\section*{How do the critical voltage and the pulse length of a voltage-switched Fe/MgO film scale?}

\textbf{Question.} I am modelling a perpendicular Ir-doped Fe film on MgO whose interface anisotropy changes with electric field by a few hundred fJ/(V\,m). I want the voltage that removes the perpendicular anisotropy, and the pulse that then turns the magnetisation over in an in-plane field. How do both scale with thickness, permittivity, field and damping? Where does one regime give way to the next, and what numbers follow?

\medskip
\textbf{Answer.} In the simplest regime,
\begin{equation}
V_c=\frac{K_{\rm eff}\,t\,t_{ox}}{\beta},\qquad
t_p=\frac{\pi(1+\alpha^2)}{\gamma\mu_0H}. \label{main}
\end{equation}
Here $t$ and $t_{ox}$ are the film and oxide thicknesses, $\alpha$ is the Gilbert damping and $H$ is the in-plane field. The derivation below also gives a voltage window around $V_c$; without damping, its edges in units of $V_c$ depend only on the ratio of $H$ to the anisotropy field.

\subsection*{Conventions and model}

The magnetisation is uniform, $\mathbf M=M_s\mathbf m$, with $z$ along the film normal and $\mathbf H$ along $+x$. With $K_s$ the interface anisotropy per area and the demagnetising factor of a thin plate,
\begin{equation}
k\equiv K_{\rm eff}t=K_s-\tfrac12\mu_0M_s^2t>0 .
\end{equation}
The anisotropy energy density is $-K_{\rm eff}m_z^2$. Positive $V$ denotes the polarity that lowers $K_s$, $\beta$ is a positive magnitude, and the oxide field is zero at $V=0$. Pulses are rectangular, and thermal noise is left out of the dynamics.

The numbers use a model film with these assumed parameters:

\begin{center}
\begin{tabular}{lll}
quantity & assumed value & unit\\ \hline
$\beta$ & 3 × 10⁻¹³ & J/(V\,m)\\
$K_s$ & 1.3 × 10⁻³ & J/m$^2$\\
$M_s$ & 1.6 × 10⁶ & A/m\\
$t$ & 0.7 & nm\\
$t_{ox}$ & 2 & nm\\
$\mu_0H$ & 0.05 & T\\
$\alpha$ & 0.02 & --\\
disc diameter & 50 & nm\\
temperature & 300 & K
\end{tabular}
\end{center}

The $g$ factor is assumed to be 2, so $\gamma=2\mu_B/\hbar$. For MgO I take the compiled static relative permittivity $\varepsilon_r=9.8$ (room temperature; Hong 2013).

\subsection*{Where $\beta$ comes from}

Gauss's law puts a screening charge of magnitude $\varepsilon_0\varepsilon_rE$ per area on the metal surface. The areal electron density therefore changes by $|\Delta n|=\varepsilon_0\varepsilon_rE/e$. In a rigid-band picture $K_s$ depends on the field through $n$, so to first order
\begin{equation}
|\Delta K_s|=\beta E,\qquad
\beta=\frac{\varepsilon_0\varepsilon_r}{e}\,w,\qquad
w=\left|\frac{dK_s}{dn}\right| .
\end{equation}
The prefactor has the unit 1/(V\,m), and $w$ is an energy per electron. The assumed $\beta$ corresponds to $w=3.46$~meV.

\subsection*{Dimensional analysis}

The static problem contains $V$, $\beta$, $k$ and $t_{ox}$. Their units are built from the joule, the volt and the metre, which leaves one dimensionless group, $\beta V/(k\,t_{ox})$. Hence $V_c$ is a pure number times $k\,t_{ox}/\beta$. The condition $k-\beta V/t_{ox}=0$ fixes that number at 1. For the model film $k=0.174$~mJ/m$^2$ and
\[
V_c=1.16\ \text{V},\qquad |\Delta n|=0.314\ \text{electrons per nm}^2 .
\]

The dynamic problem is governed by
\begin{equation}
u=\frac{V}{V_c},\qquad h=\frac{H}{H_K},\qquad \alpha,\qquad \gamma\mu_0H\,t_p,
\end{equation}
where $\mu_0H_K=2K_{\rm eff}/M_s$ is taken at $V=0$. Here $\mu_0H_K=0.311$~T and $h=0.161$. For $h<1$ the unbiased film has two stable states, $m_x=h$ and $m_z=\pm\sqrt{1-h^2}$.

\subsection*{Film thickness}

With $t_c=2K_s/(\mu_0M_s^2)$, the critical voltage is
\begin{equation}
V_c=\frac{K_st_{ox}}{\beta}\left(1-\frac{t}{t_c}\right).
\end{equation}
For $t\ll t_c$ it approaches $K_st_{ox}/\beta=8.67$~V, with relative correction $-t/t_c$. Near $t_c=0.808$~nm it vanishes linearly. The two terms in $k$ have the ratio $t/t_c$, and $V_c$ falls to half its thin-film value at $t_c/2$.

The logarithmic slope is $d\ln V_c/d\ln t=-t/(t_c-t)$. For the model film, a thickness increase of one percent lowers $V_c$ by 6.47~percent to first order.

\subsection*{Oxide thickness and permittivity}

So far the whole voltage drops across the oxide. Suppose instead that each metal screens linearly with length $\lambda_i$ and background permittivity $\varepsilon_0$. The field just inside the metal is $\varepsilon_rE$ and decays as $e^{-x/\lambda_i}$, so the potential drop there is $\varepsilon_rE\lambda_i$. With $\Lambda=\lambda_1+\lambda_2$,
\begin{equation}
V_c=\frac{k}{\beta}\,(t_{ox}+\varepsilon_r\Lambda)
=\frac{ek}{\varepsilon_0w}\left(\frac{t_{ox}}{\varepsilon_r}+\Lambda\right).
\end{equation}
For thick oxides this returns \eqref{main}, with relative correction $\varepsilon_r\Lambda/t_{ox}$. For thin oxides, or for large $\varepsilon_r$ at fixed $w$, it saturates at $ek\Lambda/(\varepsilon_0w)$. The crossover is $t_{ox}=\varepsilon_r\Lambda$. In the model stack the correction reaches one tenth when $\Lambda=0.0204$~nm. The numbers elsewhere in this answer use $\Lambda=0$.

\subsection*{Curvature of $K_s(E)$}

Keep the next term, $K_s(E)=K_s-\beta E+\tfrac12\chi E^2$, and define $s=\chi k/\beta^2$. Writing the critical field as $E_c=y\,k/\beta$ gives $1-y+\tfrac12sy^2=0$. The root connected to the linear law is
\begin{equation}
y=\frac{1-\sqrt{1-2s}}{s}=1+\frac{s}{2}+\dots
\end{equation}
At $s=\tfrac12$ the critical field is twice the linear estimate. For larger $s$ no real root exists, and within this quadratic law the chosen polarity never removes the perpendicular anisotropy. For large negative $s$, $y\to\sqrt{2/|s|}$, so $E_c\to\sqrt{2k/|\chi|}$ and $\beta$ drops out. This asymptote meets the linear law $y=1$ at $|s|=2$.

\subsection*{The pulse at $V=V_c$, with damping}

At $V_c$ the anisotropy torque vanishes, demagnetising part included, and $\mathbf H$ alone acts. In the Gilbert convention,
\begin{equation}
\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}.
\end{equation}
Starting from the upper equilibrium state, the solution is
\begin{equation}
\mathbf m=\left(\tanh\xi,\,-\frac{\sin\varphi}{\cosh\xi},\,\frac{\cos\varphi}{\cosh\xi}\right),\quad
\varphi=\frac{\gamma\mu_0H\,\tau}{1+\alpha^2},\quad
\xi=\operatorname{artanh}h+\alpha\varphi ,
\end{equation}
with $\tau$ the time since the pulse began. The half turn $\varphi=\pi$ gives $t_p$ in \eqref{main}, here 0.357~ns. At that moment
\begin{equation}
m_z=-\frac{\sqrt{1-h^2}}{\cosh\pi\alpha+h\sinh\pi\alpha}.
\end{equation}
Without damping this is the opposite equilibrium state. For small $\alpha$, $|m_z|$ changes by the factor
\begin{equation}
1-\pi h\alpha-\left(\tfrac12-h^2\right)\pi^2\alpha^2+\dots
\end{equation}
For $h^2<\tfrac12$ the linear and quadratic losses are equal at $\alpha=2h/[\pi(1-2h^2)]=0.108$. The assumed damping lies below this value, so the linear loss is the larger one. The model ends its half turn at $|m_z|=0.975$.

For large $\alpha$ the time grows as $\alpha^2$ and $|m_z|$ falls as $2\sqrt{(1-h)/(1+h)}\,e^{-\pi\alpha}$. The two terms in $1+\alpha^2$ are equal at $\alpha=1$.

Does the film then settle in the lower state? After the voltage is removed, the energy divided by $K_{\rm eff}$ is $-m_z^2-2hm_x$, and its lowest value on the equator is $-2h$. At the end of the half turn $m_y=0$, and the energy relative to that value is
\begin{equation}
-(1-m_x)(1+m_x-2h)<0,
\end{equation}
because $h\le m_x<1$. Damping cannot raise the energy, so $\mathbf m$ cannot cross back and relaxes to the lower minimum.

\subsection*{Voltages away from $V_c$}

Set $\alpha=0$. During the pulse $(1-u)m_z^2+2hm_x$ is conserved. With $q=1-h^2-m_z^2$, this and $|\mathbf m|=1$ give
\begin{equation}
m_x=h+\frac{(1-u)q}{2h},\qquad
m_y^2=uq-\frac{(1-u)^2q^2}{4h^2}.
\end{equation}
The orbit reaches the lower state if $m_y^2$ stays positive for $0<q\le1-h^2$. This requires $\kappa<1$, where
\begin{equation}
\kappa=\frac{(1-u)^2(1-h^2)}{4h^2u}.
\end{equation}
Factorising the condition yields the switching window
\begin{equation}
\boxed{\;\frac{1-h}{1+h}<\frac{V}{V_c}<\frac{1+h}{1-h}\;}
\end{equation}
which for the model film runs from 0.839~V to 1.61~V.

For small $h$ the edges are $1\mp2h$. As $h\to1$ the lower edge tends to zero and the upper edge diverges.

Since $dm_z/d\tau=\gamma\mu_0H\,m_y$, substituting $m_z=\sqrt{1-h^2}\sin\theta$ gives the half-orbit time
\begin{equation}
t_{1/2}=\frac{2}{\gamma\mu_0H\sqrt u}\,\mathcal K(\kappa),\qquad
\mathcal K(\kappa)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-\kappa\sin^2\theta}} .
\end{equation}
With $u=1+\delta$,
\begin{equation}
t_{1/2}=\frac{\pi}{\gamma\mu_0H}\left[1-\frac{\delta}{2}+\frac{1+5h^2}{16h^2}\,\delta^2+\dots\right].
\end{equation}
The two correction terms have equal size at $|\delta|=8h^2/(1+5h^2)=0.183$. Near either edge, $\mathcal K\simeq\tfrac12\ln[16/(1-\kappa)]$, so the required pulse lengthens logarithmically. At $V=\tfrac{9}{10}V_c$ the full formula gives 0.387~ns and the series through $\delta^2$ gives 0.385~ns.

The required pulse is shortest somewhat above $V_c$ and lengthens towards both sides of the switching window, where the series increasingly underestimates it. The plot shows the half-orbit time of the model film against the pulse voltage, without damping and at fixed $\mu_0H=0.05$~T. The plotted range ends just inside the window edges, at which the full formula diverges.

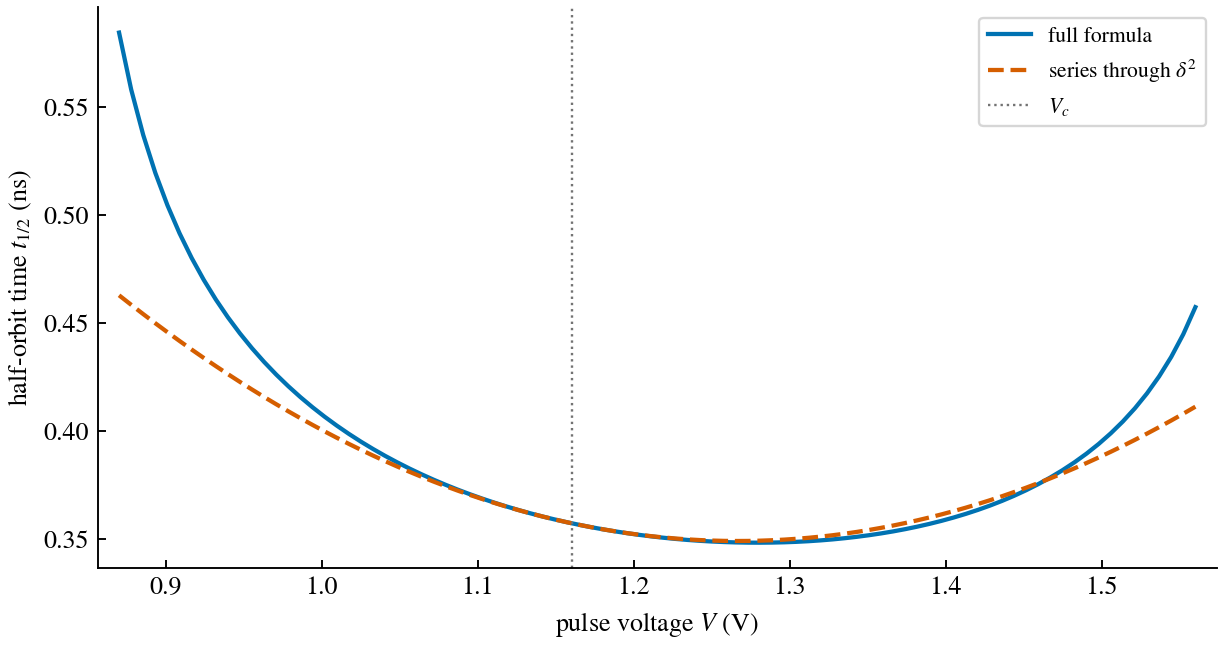

\subsection*{Two scaling relations}

\textbf{Speed and voltage tolerance.} A weak field makes the pulse long and the window narrow. With window width $\Delta V$ and the undamped pulse at $V_c$,
\begin{equation}
\Delta V\,t_p=\frac{2\pi M_s\,t\,t_{ox}}{\gamma\beta\,(1-h^2)} .
\end{equation}
At small $h$ this product does not depend on $H$ or on $K_{\rm eff}$. A larger $\beta$ therefore lowers the product as well as $V_c$.

\textbf{Stability against voltage.} For uniform rotation of a disc of area $A$, the barrier at $V=0$ is $kA(1-h)^2$. In units of $k_BT$ it is
\begin{equation}
\Delta_T=\frac{kA(1-h)^2}{k_BT},\qquad
V_c=\frac{\Delta_T\,k_BT\,t_{ox}}{\beta A(1-h)^2}.
\end{equation}
The model disc has $\Delta_T=58.1$. At fixed $\Delta_T$, $T$, $h$ and $t_{ox}$, halving the area doubles $V_c$ unless $\beta$ doubles too.